## Erased-threshold spread from tunnel-barrier variation

**Problem.** An embedded floating-gate cell has control-gate coupling ratio $a=$ 0.8 and tunnel-oxide thickness $t_{ox}=$ 7 nm. It is erased for a time $t=$ 10 ms with the control gate at $-V_G$, where $V_G=$ 9 V, and all other terminals grounded. Two cells start at the same threshold and differ by 2% in the Fowler-Nordheim constant $B$, at fixed $A$. Find the difference of their erased thresholds and compare it with the first-order law.

**Model.** The smallest model is one floating node between two capacitors: $aC_T$ to the control gate and $(1-a)C_T=\varepsilon S/t_{ox}$ to the grounded channel, where $S$ is the tunnelling area. Contact potentials and trapped oxide charge are set to zero. Let $Q$ be the node charge, $E>0$ the magnitude of the oxide field, and $\Delta=-Q/(aC_T)$ the threshold measured from that of the uncharged cell. Electrons leave the node with current density $J=AE^2e^{-B/E}$.

Assumed parameters are $A=$ 10⁻⁶ A/V², a mean $B=$ 25 V/nm, relative permittivity 3.9 and initial threshold shift $\Delta_0=$ 2.5 V.

**Step 1: field equation.** The node potential is $-aV_G+Q/C_T$, so

$$E=\frac{a(V_G+\Delta)}{t_{ox}},\qquad \frac{dE}{dt}=-kE^2e^{-B/E},\qquad k=\frac{(1-a)A}{\varepsilon}.$$

**Step 2: closed solution.** The equation gives $\frac{d}{dt}e^{B/E}=kB$. With initial field $E_0$,

$$E(t)=\frac{B}{\ln\left(e^{B/E_0}+kBt\right)}.$$

**Step 3: sensitivities.** Define $w=e^{B/E_0-B/E}$, which falls from 1 to 0 as $t$ goes from 0 to infinity. Differentiation at fixed $t$ gives

$$\frac{\partial\Delta}{\partial\Delta_0}=w\frac{E^2}{E_0^2},\qquad
B\frac{\partial E}{\partial B}=E\left[1-(1-w)\frac{E}{B}-w\frac{E}{E_0}\right].$$

The first derivative vanishes with $w$: the initial threshold is forgotten. In the second, the bracket reduces to $1-E/B$ at $w=0$. Since $d\Delta=(t_{ox}/a)\,dE$, this gives

$$\boxed{d\Delta=\frac{t_{ox}E}{a}\left(1-\frac{E}{B}\right)\frac{dB}{B}}$$

For $E<B$ the cell with the larger $B$ keeps the higher threshold.

**Step 4: numbers.** For the mean $B$:

| Quantity | Value |
|---|---|
| initial field $E_0$ | 1.31 V/nm |
| final field $E$ | 0.893 V/nm |
| final threshold shift $\Delta$ | −1.19 V |
| $w$ | 1.26 × 10⁻⁴ |
| $\partial\Delta/\partial\Delta_0$ | 5.81 × 10⁻⁵ |

The two cells have $B(1-\delta/2)$ and $B(1+\delta/2)$, with $\delta=$ 2%. Inserting each value in the closed solution of Step 2 gives the model's difference; the boxed law uses the mean $B$ and $dB/B=\delta$.

| Method | Threshold difference |
|---|---|
| closed solution, two cells | 150.65 mV |
| boxed law | 150.66 mV |

The relative discrepancy is 8.4 × 10⁻⁵. It comes from the nonzero $w$ and the finite $\delta$, and it vanishes when $w\to0$ and $\delta\to0$.

The difference from the closed solution starts near zero, passes through a maximum and then falls along the boxed law. Both are plotted against the erase time $t$ for $\delta=$ 2%, $V_G=$ 9 V and $\Delta_0=$ 2.5 V, with the other parameters as above. At short times, where $w$ is not yet small, the boxed law gives too large a spread; at the marked $t=$ 10 ms the two curves coincide on this scale.

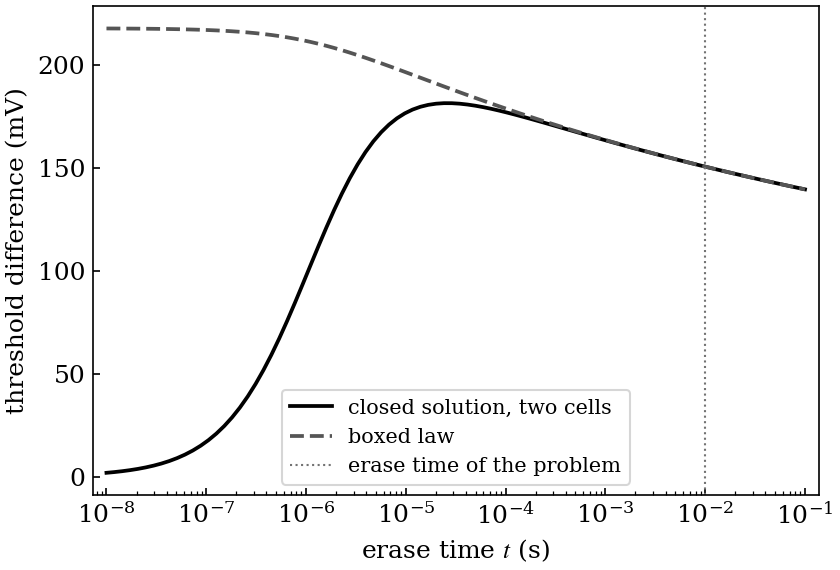

**Answer.** The erased thresholds differ by 151 mV in this model. The boxed law holds to first order in $dB/B$, at fixed $A$, bias, geometry and erase time, in the limit $w\to0$.